# Equivalent $d$ electrons: highest-spin terms and the limit $B=0$

I place $N$ electrons in the ten spin orbitals of one $d$ shell, all with the same radial function $R(r)$. The Hamiltonian is the pair interaction projected on this shell, $\hat H=\sum_{i<j}h_{ij}$. I leave out crystal fields, spin–orbit coupling and mixing with other configurations, and I put the one-electron energy at zero unless I say otherwise. Angular momenta are in units of $\hbar$. A term is written $^{2S+1}L$, with the upright letters S, P, D, F, G, H, I for $L=0,\dots,6$.

The interaction is independent of spin and invariant under rotations. Its Legendre expansion defines the Slater integrals,

$$V=\sum_k V_k(r_1,r_2)P_k(\cos\theta_{12}),\qquad F^k=\iint V_k(r_1,r_2)\,\rho(r_1)\rho(r_2)\,dr_1dr_2,$$

where $\rho=r^2R^2$ is normalised to one. I define the Racah parameters by

$$A=F^0-\frac{F^4}{9},\qquad B=\frac{9F^2-5F^4}{441},\qquad C=\frac{5F^4}{63},\tag{1}$$

and treat them as independent of $N$. The inverse relations are $F^0=A+\tfrac75C$, $F^2=49B+7C$ and $F^4=\tfrac{63}{5}C$.

## Problem 1. Two electrons

*Find the energies of the terms of $d^2$. Find a lower bound on $B$ for the Coulomb interaction.*

**Solution.** Two orbital angular momenta $l=2$ couple to $L=0,\dots,4$, and the coupled function takes the sign $(-1)^L$ under exchange. Antisymmetry therefore makes even $L$ a singlet and odd $L$ a triplet.

The addition theorem writes $P_k(\cos\theta_{12})$ as a scalar product of spherical harmonics of rank $k$. The Wigner–Eckart theorem for such a product gives $E(L)=\sum_kf_k(L)F^k$, with

$$f_k(L)=25\,(-1)^L\begin{pmatrix}2&k&2\\0&0&0\end{pmatrix}^2\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix}.$$

The $3j$ symbol vanishes unless $k=0$, 2 or 4, and $f_0=1$. I evaluate the other two coefficients and insert the inverse of (1).

| Term | $49f_2$ | $441f_4$ | Energy |
|---|---|---|---|
| $^1\mathrm S$ | $14$ | $126$ | $A+14B+7C$ |
| $^3\mathrm P$ | $7$ | $-84$ | $A+7B$ |
| $^1\mathrm D$ | $-3$ | $36$ | $A-3B+2C$ |
| $^3\mathrm F$ | $-8$ | $-9$ | $A-8B$ |
| $^1\mathrm G$ | $4$ | $1$ | $A+4B+2C$ |

For the Coulomb interaction $V_k=e^2r_<^k/(4\pi\varepsilon_0r_>^{k+1})$, where $r_<$ and $r_>$ are the smaller and the larger radius. Since $V_2\ge V_4>0$ and $\rho\ge0$, I have $F^2\ge F^4>0$. Then (1) gives

$$B\ge\frac{4F^4}{441}=\frac{4}{35}\,C>0\qquad\text{(Coulomb interaction)}.\tag{2}$$

The limit $B=0$ requires $F^4/F^2=9/5$. When I take it, I am therefore treating $A$, $B$ and $C$ as the free parameters of an effective interaction.

## Problem 2. From two electrons to $N$

*Show that the five energies of Problem 1 fix the Hamiltonian for every $N$, and separate the three parameters.*

**Solution.** Let $c^\dagger_\alpha$ create an electron in spin orbital $\alpha$, with $\{c_\alpha,c^\dagger_\beta\}=\delta_{\alpha\beta}$, and let $|\alpha\beta\rangle=c^\dagger_\alpha c^\dagger_\beta|0\rangle$. In second quantisation a sum over pairs reads

$$\hat H=\frac14\sum_{\alpha\beta\gamma\delta}\langle\alpha\beta|h|\gamma\delta\rangle\,c^\dagger_\alpha c^\dagger_\beta c_\delta c_\gamma .$$

I call an operator of this form two-body. Its coefficients are its matrix elements between two-electron states. Hence *two two-body operators that agree for $N=2$ agree for every $N$*. I refer to this as the pair rule.

The five terms span the two-electron space, so $h=\sum_LE(L)\,\Pi_L$, where $\Pi_L$ projects a pair on the term with orbital momentum $L$. The parameter $A$ enters each $E(L)$ with coefficient one, and thus counts pairs:

$$\hat H=\tfrac12\hat N(\hat N-1)A+B\hat X_B+C\hat X_C.\tag{3}$$

From the table I read off

$$\hat X_B=\sum_{i<j}\left(14\Pi_0+7\Pi_1-3\Pi_2-8\Pi_3+4\Pi_4\right)_{ij},$$

$$\hat X_C=\sum_{i<j}\left(7\Pi_0+2\Pi_2+2\Pi_4\right)_{ij}.$$

## Problem 3. Highest spin up to half filling

*For $N\le5$, find the terms with $S=N/2$ and their energies.*

**Solution.** I first count the terms. A determinant with $M_S=N/2$ is a choice of $N$ different values of $m$ from $-2,\dots,2$. I record the total projection of $n$ electrons of equal spin as a power of $x$, through the polynomials $w_n$ defined by

$$\prod_{m=-2}^{2}(1+tx^m)=\sum_{n=0}^5w_n(x)\,t^n.$$

An orbital multiplet $L$ contributes $\chi_L=\sum_{M=-L}^Lx^M$. For two electrons the projections $M=3,2,1,0$ occur $1,1,2,2$ times, which makes one F and one P multiplet. Exchanging occupied and empty orbitals reverses $M$, so $w_{5-n}=w_n$. Therefore

$$w_0=w_5=\chi_0,\qquad w_1=w_4=\chi_2,\qquad w_2=w_3=\chi_1+\chi_3.\tag{4}$$

A spin function with $S=N/2$ is symmetric under every exchange. Each pair is then a triplet and lies in the span of $^3\mathrm P$ and $^3\mathrm F$. On these two terms $(\mathbf l_i+\mathbf l_j)^2$ takes the values 2 and 12, while the pair energy is $A+7B$ and $A-8B$. A linear function passes through two points, so on triplet pairs

$$h_{ij}=A+B\left[10-\tfrac32(\mathbf l_i+\mathbf l_j)^2\right].$$

With $\mathbf l_i^2=6$ and $\mathbf L^2=6N+2\sum_{i<j}\mathbf l_i\cdot\mathbf l_j$, the sum over pairs is

$$\sum_{i<j}(\mathbf l_i+\mathbf l_j)^2=6N(N-1)+\mathbf L^2-6N=\mathbf L^2+6N(N-2).$$

The coefficient of $B$ becomes $5N(N-1)-9N(N-2)-\tfrac32\mathbf L^2$. On the highest-spin states the Hamiltonian is thus a function of $\mathbf L^2$, with eigenvalues

$$\boxed{E_{\rm hs}(N,L)=\tfrac12N(N-1)A+B\left[13N-4N^2-\tfrac32L(L+1)\right]}\tag{5}$$

for $N\le5$. The terms allowed by (4) have these energies:

| $N$ | Terms | Energies |
|---|---|---|
| 1 | $^2\mathrm D$ | $0$ |
| 2 | $^3\mathrm F$, $^3\mathrm P$ | $A-8B$, $A+7B$ |
| 3 | $^4\mathrm F$, $^4\mathrm P$ | $3A-15B$, $3A$ |
| 4 | $^5\mathrm D$ | $6A-21B$ |
| 5 | $^6\mathrm S$ | $10A-35B$ |

The parameter $C$ is absent because it acts on singlet pairs. For both $N=2$ and $N=3$,

$$E(\mathrm P)-E(\mathrm F)=\tfrac32(12-2)B=15B.\tag{6}$$

For $B>0$ the highest-spin term with the larger $L$ is the lower one.

## Problem 4. Highest spin beyond half filling

*Extend (5) to $N=5+n$ with $0\le n\le5$.*

**Solution.** The highest spin is now $S=(5-n)/2$. Its states with $M_S=S$ have five electrons of spin up and $n$ of spin down. The interaction conserves both numbers, and I split it into three parts.

The up electrons form a single determinant with zero orbital momentum and energy $10A-35B$. The down electrons carry the whole of $L$. They have parallel spins, so their mutual energy is $E_{\rm hs}(n,L)$.

In the interaction between the two groups, an up electron has to return to its own orbital, because the other four are filled. Summing over the five up orbitals produces the trace of a spherical harmonic of rank $k$ over the shell. A trace is invariant under rotations, so it vanishes for $k>0$. Each down electron therefore gains $5F^0=5A+7C$.

I add the three parts and use $10+5n+\tfrac12n(n-1)=\tfrac12N(N-1)$:

$$E_{\rm hs}(5+n,L)=\tfrac12N(N-1)A+7nC+B\left[13n-4n^2-35-\tfrac32L(L+1)\right].\tag{7}$$

The allowed $L$ are those of $w_n$. In particular,

$$E(d^6,{}^5\mathrm D)=15A-35B+7C,$$

$$E(d^7,{}^4\mathrm F)=21A-43B+14C,\qquad E(d^7,{}^4\mathrm P)=21A-28B+14C.$$

The dependence on $L$ is the same as in (5), so the interval (6) also holds for $d^7$ and $d^8$.

## Problem 5. Charge levels of a model impurity

*Model an iron impurity in a semiconductor as one shell with one-electron energy $\varepsilon_d$. In each charge state keep the highest-spin term of largest $L$, with interaction energy $E_N$. For the assumed values $A$ = 1.0 eV, $B$ = 0.08 eV and $C$ = 0.3 eV, find the spacings of the charge levels around $d^5$ and $d^6$.*

**Solution.** Let $\mu$ be the chemical potential of the host. The occupations $N-1$ and $N$ have equal values of $E_N+N(\varepsilon_d-\mu)$ when $\mu$ reaches the charge level $\mu_N=\varepsilon_d+E_N-E_{N-1}$. The spacing of successive levels is

$$\Delta_N=\mu_{N+1}-\mu_N=E_{N+1}+E_{N-1}-2E_N,$$

from which $\varepsilon_d$ has cancelled. Inserting (5) and (7), I find

$$\Delta_5=A+14B+7C,\qquad\Delta_6=A-8B.\tag{8}$$

The part of $E_N$ that contains $C$ is zero up to $N=5$ and linear in $N$ beyond it. Its second difference is therefore $7C$ at half filling and zero at $N=6$.

For the model impurity $\Delta_5$ = 4.22 eV and $\Delta_6$ = 0.360 eV. In its $d^7$ state the $^4\mathrm P$ term lies 1.20 eV above $^4\mathrm F$.

## Problem 6. The coefficient of $C$ as an operator

*Express $\hat X_C$, for any $N$ and any spin, through the particle number, the total spin and a pair operator.*

**Solution.** The pair operator in $\hat X_C$ has the value 0 on triplets, 2 on $^1\mathrm D$ and $^1\mathrm G$, and 7 on $^1\mathrm S$. It is thus twice the projector on all singlets plus $5\Pi_0$.

The singlet projector is $\tfrac14-\mathbf s_i\cdot\mathbf s_j$. With $\mathbf S^2=\tfrac34N+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$ I get

$$\sum_{i<j}2\left(\tfrac14-\mathbf s_i\cdot\mathbf s_j\right)=\tfrac14N(N-1)+\tfrac34N-\mathbf S^2=\tfrac14N(N+2)-\mathbf S^2.$$

For the second piece I use five real orthonormal $d$ orbitals, $a=1,\dots,5$, and define

$$Q_+=\sum_ac^\dagger_{a\uparrow}c^\dagger_{a\downarrow},\qquad Q_-=Q_+^\dagger=\sum_ac_{a\downarrow}c_{a\uparrow}.$$

Each summand of $Q_+$ creates a spin singlet. A rotation acts on real orbitals by a real orthogonal matrix, which leaves the sum over $a$ unchanged. So $Q_\pm$ commute with $\mathbf S$ and $\mathbf L$, and $Q_+|0\rangle$ is the $^1\mathrm S$ state of $d^2$, with squared norm 5.

On two-electron states, then, $Q_+Q_-=Q_+|0\rangle\langle0|Q_-=5\Pi_0$. The product $Q_+Q_-$ is a two-body operator, and the pair rule identifies it with $\sum_{i<j}5(\Pi_0)_{ij}$ for every $N$. Hence

$$\hat X_C=\tfrac14\hat N(\hat N+2)-\mathbf S^2+Q_+Q_-.\tag{9}$$

## Problem 7. Seniority

*Diagonalise (9), and find the lowest level for $B=0$ and $C>0$.*

**Solution.** Pair operators of different orbitals commute. Within one orbital, with $n_{a\sigma}=c^\dagger_{a\sigma}c_{a\sigma}$, the anticommutation rules give

$$[c^\dagger_{a\uparrow}c^\dagger_{a\downarrow},\,c_{a\downarrow}c_{a\uparrow}]=n_{a\uparrow}+n_{a\downarrow}-1.$$

I sum over $a$ and set $Q_z=\tfrac12(\hat N-5)$. Since $Q_\pm$ change $N$ by $\pm2$,

$$[Q_+,Q_-]=2Q_z,\qquad[Q_z,Q_\pm]=\pm Q_\pm.$$

These are the commutators of an angular momentum, the quasi-spin. It commutes with $\mathbf L$ and $\mathbf S$, so the states fall into quasi-spin multiplets whose members share $L$ and $S$ and differ in $N$.

The bottom member of a multiplet is annihilated by $Q_-$. I define the seniority $v$ of the whole multiplet as the number of electrons in that member. From $Q_z=-Q$ at the bottom it follows that $Q=\tfrac12(5-v)$, and the multiplet covers $N=v,v+2,\dots,10-v$. As $v$ electrons carry a spin of at most $v/2$,

$$2S\le v\le\min(N,10-N).\tag{10}$$

The identity $Q_+Q_-=\mathbf Q^2-Q_z(Q_z-1)$ gives the eigenvalue

$$\tfrac14(5-v)(7-v)-\tfrac14(N-5)(N-7)=\tfrac14(N-v)(12-N-v).$$

In a basis labelled by $v$, $S$ and $L$, the coefficient of $C$ in (3) is therefore diagonal, with the value

$$\boxed{\kappa(N,S,v)=\tfrac14N(N+2)-S(S+1)+\tfrac14(N-v)(12-N-v)}\tag{11}$$

for $0\le N\le10$. For $B=0$ this basis diagonalises the whole Hamiltonian:

$$E(N,S,v)=\tfrac12N(N-1)A+C\,\kappa(N,S,v).\tag{12}$$

The last term of (11) equals $\tfrac14[N(12-N)-v(12-v)]$, which falls as $v$ rises from 0 to 5. So $\kappa$ decreases with both $S$ and $v$. By (10) the highest spin forces the highest seniority, and for $C>0$ the highest-spin states form the lowest level.

For these states (11) gives $\kappa=0$ when $N\le5$, where $v=2S=N$. It gives $\kappa=7n$ when $N=5+n$, where $v=2S=5-n$. Both values agree with (5) and (7).

## Problem 8. Degeneracies in $L$

*Find which terms share an energy when $B=0$.*

**Solution.** The energy (12) does not contain $L$. The operators $\hat N$, $\mathbf S$ and $Q_\pm$ are unchanged by every real orthogonal transformation of the five orbitals, so at $B=0$ the orbital symmetry grows from the rotations in space to $O(5)$. To list the degenerate terms I need the values of $L$ that belong to each pair $(v,S)$.

The determinants with given $N$ and $M_S$ are counted by $w_{N/2+M_S}\,w_{N/2-M_S}$. Subtracting the count at $M_S=S+1$ from that at $M_S=S$ leaves the terms of spin $S$:

$$T(N,S)=w_{N/2+S}\,w_{N/2-S}-w_{N/2+S+1}\,w_{N/2-S-1}.$$

Here $w_n=0$ for $n$ outside $0,\dots,5$. For $v\le5$, every quasi-spin multiplet present at $N=v-2$ has a member at $N=v$, and the remaining states at $N=v$ have seniority $v$. These are thus counted by $T(v,S)-T(v-2,S)$.

From (4) and the Clebsch–Gordan series I obtain the three products needed:

$$w_1^2=\chi_0+\chi_1+\chi_2+\chi_3+\chi_4,$$

$$w_1w_2=2\chi_1+2\chi_2+2\chi_3+\chi_4+\chi_5,$$

$$w_2^2=2\chi_0+2\chi_1+4\chi_2+3\chi_3+3\chi_4+\chi_5+\chi_6.$$

For $v=4$ and $S=0$, for instance,

$$T(4,0)-T(2,0)=(w_2^2-w_1w_2)-(w_1^2-w_2)=\chi_0+\chi_2+\chi_3+\chi_4+\chi_6.$$

The same subtraction fills the table, in which $g=\sum(2L+1)$ is the number of orbital states.

| $(v,S)$ | Orbital multiplets | $g$ |
|---|---|---|
| $(0,0)$, $(5,\tfrac52)$ | S | 1 |
| $(1,\tfrac12)$, $(4,2)$ | D | 5 |
| $(2,1)$, $(3,\tfrac32)$ | P, F | 10 |
| $(2,0)$, $(5,\tfrac32)$ | D, G | 14 |
| $(3,\tfrac12)$, $(4,1)$ | P, D, F, G, H | 35 |
| $(4,0)$, $(5,\tfrac12)$ | S, D, F, G, I | 35 |

For given $N$, all terms of one pair $(v,S)$ are degenerate at $B=0$, and together they hold $(2S+1)g$ states. The coincidence of P and F in the third row is the case $B=0$ of (6).

## Problem 9. The five-orbital Kanamori Hamiltonian

*In the real orbitals define*

$$\begin{aligned}\hat H_K={}&U\sum_an_{a\uparrow}n_{a\downarrow}+U'\sum_{a\ne b}n_{a\uparrow}n_{b\downarrow}+(U'-J)\sum_{a<b,\,\sigma}n_{a\sigma}n_{b\sigma}\\&-J\sum_{a\ne b}c^\dagger_{a\uparrow}c_{a\downarrow}c^\dagger_{b\downarrow}c_{b\uparrow}+J\sum_{a\ne b}c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}c_{b\downarrow}c_{b\uparrow},\end{aligned}$$

*with the same $U'$ and $J$ for all pairs of orbitals. Find when it has the form (3).*

**Solution.** The operator $\hat H_K$ is two-body, so by the pair rule I need its action on two electrons.

For two electrons in different orbitals there are ten choices of the pair $a<b$. Parallel spins have the energy $U'-J$. The two states with opposite spins have diagonal energy $U'$ and are connected by the spin flip, with element $-J$. Their triplet combination lies at $U'-J$ and their singlet at $U'+J$.

The five states with a doubly occupied orbital have diagonal energy $U$, and pair hopping connects any two of them with element $J$. Their uniform sum, $Q_+|0\rangle$, has the energy $U+4J$. The four combinations orthogonal to it have $U-J$.

All triplets are degenerate, so agreement with Problem 1 requires $B=0$ and $A=U'-J$. With $B=0$ the fourteen singlets of $^1\mathrm D$ and $^1\mathrm G$ share the energy $A+2C$, which requires $U'+J=U-J=A+2C$. Hence

$$U'=U-2J,\qquad A=U-3J,\qquad B=0,\qquad C=J.\tag{13}$$

The remaining state then has $U+4J=A+7C$, as $^1\mathrm S$ must. Eigenvalues and eigenspaces agree for two electrons, so the conditions (13) are also sufficient. With $U'=U-2J$ the spectrum of $\hat H_K$ for every $N$ is

$$E_K=\tfrac12N(N-1)(U-3J)+J\,\kappa(N,S,v).\tag{14}$$

## Problem 10. A model Fe site of FeSe

*Model an Fe site of FeSe as an isolated Kanamori shell with five degenerate orbitals and $U'=U-2J$. Take an assumed occupation $N$ = 6 and the assumed values $U$ = 4.0 eV and $J$ = 0.6 eV. Find all levels of this model, and check them directly from $\hat H_K$.*

**Solution.** Equation (13) gives $A$ = 2.20 eV and $C=J$. By (10) the seniorities are 0, 2 and 4, and (11) becomes

$$\kappa=12-S(S+1)+\tfrac14(6-v)^2.$$

The lowest level is $^5\mathrm D$, with $\kappa=7$. I take the terms from Problem 8 and measure energies from this level.

| $(v,S)$ | Terms | States | $\kappa$ | Excitation | In eV |
|---|---|---|---|---|---|
| $(4,2)$ | $^5\mathrm D$ | 25 | 7 | $0$ | 0 |
| $(4,1)$ | $^3$(P, D, F, G, H) | 105 | 11 | $4J$ | 2.40 |
| $(4,0)$ | $^1$(S, D, F, G, I) | 35 | 13 | $6J$ | 3.60 |
| $(2,1)$ | $^3$(P, F) | 30 | 14 | $7J$ | 4.20 |
| $(2,0)$ | $^1$(D, G) | 14 | 16 | $9J$ | 5.40 |
| $(0,0)$ | $^1\mathrm S$ | 1 | 21 | $14J$ | 8.40 |

The states add up to 210, which is $\binom{10}{6}$. The excitation energies are independent of $U$, because at fixed $N$ it shifts all levels equally.

For the direct check I take $M_S=0$, where each spin multiplet appears once. There are six pairs of parallel spins and nine of opposite spins. With $p$ doubly occupied orbitals the diagonal energy is

$$pU+(9-p)U'+6(U'-J)=15A+(9+2p)J.$$

Spin flips and pair hops preserve the set of singly occupied orbitals, so $\hat H_K$ splits into blocks of three kinds.

- **$p=3$, one block of ten states.** Let $Z$ be the $10\times5$ matrix whose rows mark the two empty orbitals of each state by ones. The hopping matrix is $J(ZZ^T-2)$. The matrix $Z^TZ$ has 4 on its diagonal and 1 elsewhere, so $ZZ^T$ has the eigenvalues 8, 3 (four times) and 0 (five times). This gives $\kappa=21$, 16 (four times) and 13 (five times).
- **$p=2$, ten blocks of six states.** The spin flip of the two unpaired electrons contributes $\mp J$. Pair hopping among the other three orbitals contributes $2J$, $-J$ or $-J$. This gives $\kappa=14,11,11$ for the triplet and $16,13,13$ for the singlet.
- **$p=1$, five blocks of six states.** Each arrangement of the four unpaired spins is connected by $-J$ to every other arrangement except its reverse. The uniform combination shifts by $-4J$, the three combinations odd under reversal by zero, and the other two even ones by $2J$. This gives $\kappa=7$, 11 (three times) and 13 (twice).

Summed over the blocks, $\kappa=7,11,13,14,16,21$ occur $5,35,35,10,14,1$ times. These are the orbital degeneracies $g$ of Problem 8.

## Problem 11. Changing the charge of the model site

*For the model of Problem 10, find the energy needed to move an electron between two independent $d^6$ sites. Then restore an assumed $B$ = 0.1 eV at unchanged $A$ and $C$, and find its effect on the highest-spin terms.*

**Solution.** By Problem 7 the lowest level at each occupation has the highest spin. For $d^5$ it is $^6\mathrm S$. For $d^7$ it is the level $(v,S)=(3,\tfrac32)$, in which $^4\mathrm F$ and $^4\mathrm P$ together hold 40 states.

The least energy for the transfer $d^6+d^6\to d^5+d^7$ is $\Delta_6$. From (14), or from (8) with $B=0$,

$$\Delta_6=U-3J,\qquad\Delta_5=U+4J.$$

The model has $\Delta_6$ = 2.20 eV, against $\Delta_5$ = 6.40 eV for the same transfer between half-filled sites. The two differ by $7J$.

A Coulomb interaction with the same $C=J$ would have to obey (2). By (6) it would split the two quartets of $d^7$ by at least $\tfrac{12}{7}J$, which is 1.03 eV. The assumed $B$ satisfies this bound.

With $B$ restored, (5) and (7) give the transfer from two $^5\mathrm D$ sites two different energies. Reaching $^6\mathrm S+{}^4\mathrm F$ costs $A-8B$ = 1.40 eV, and reaching $^6\mathrm S+{}^4\mathrm P$ costs $A+7B$ = 2.90 eV. The single transfer energy $U-3J$ of the Kanamori site thus splits into two that lie $15B$ = 1.50 eV apart.

Restoring $B$ at fixed $A$ = 2.20 eV and $C$ = 0.6 eV moves the two transfer energies along the lines plotted below, which meet at the Kanamori value $U-3J$ only for $B=0$. The transfer to $^6\mathrm S+{}^4\mathrm F$ becomes cheaper as $B$ grows, and the transfer to $^6\mathrm S+{}^4\mathrm P$ becomes more costly. By (2) a Coulomb interaction with this $C$ has $B\ge$ 0.069 eV, where the lines are already separated by at least 1.03 eV.

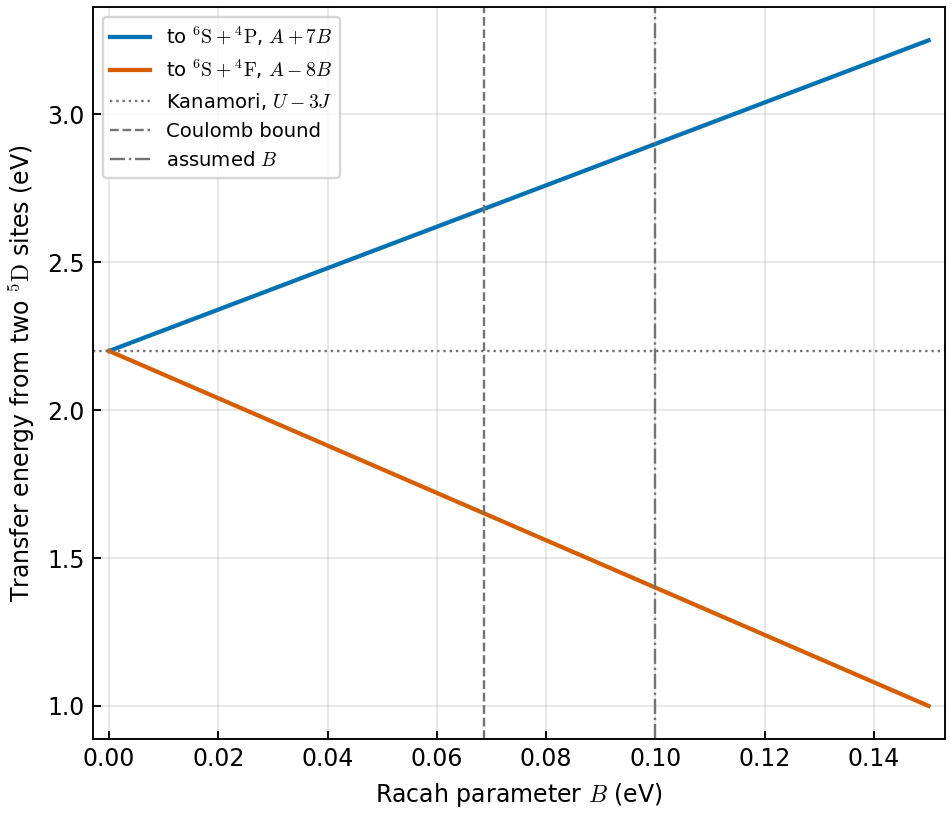

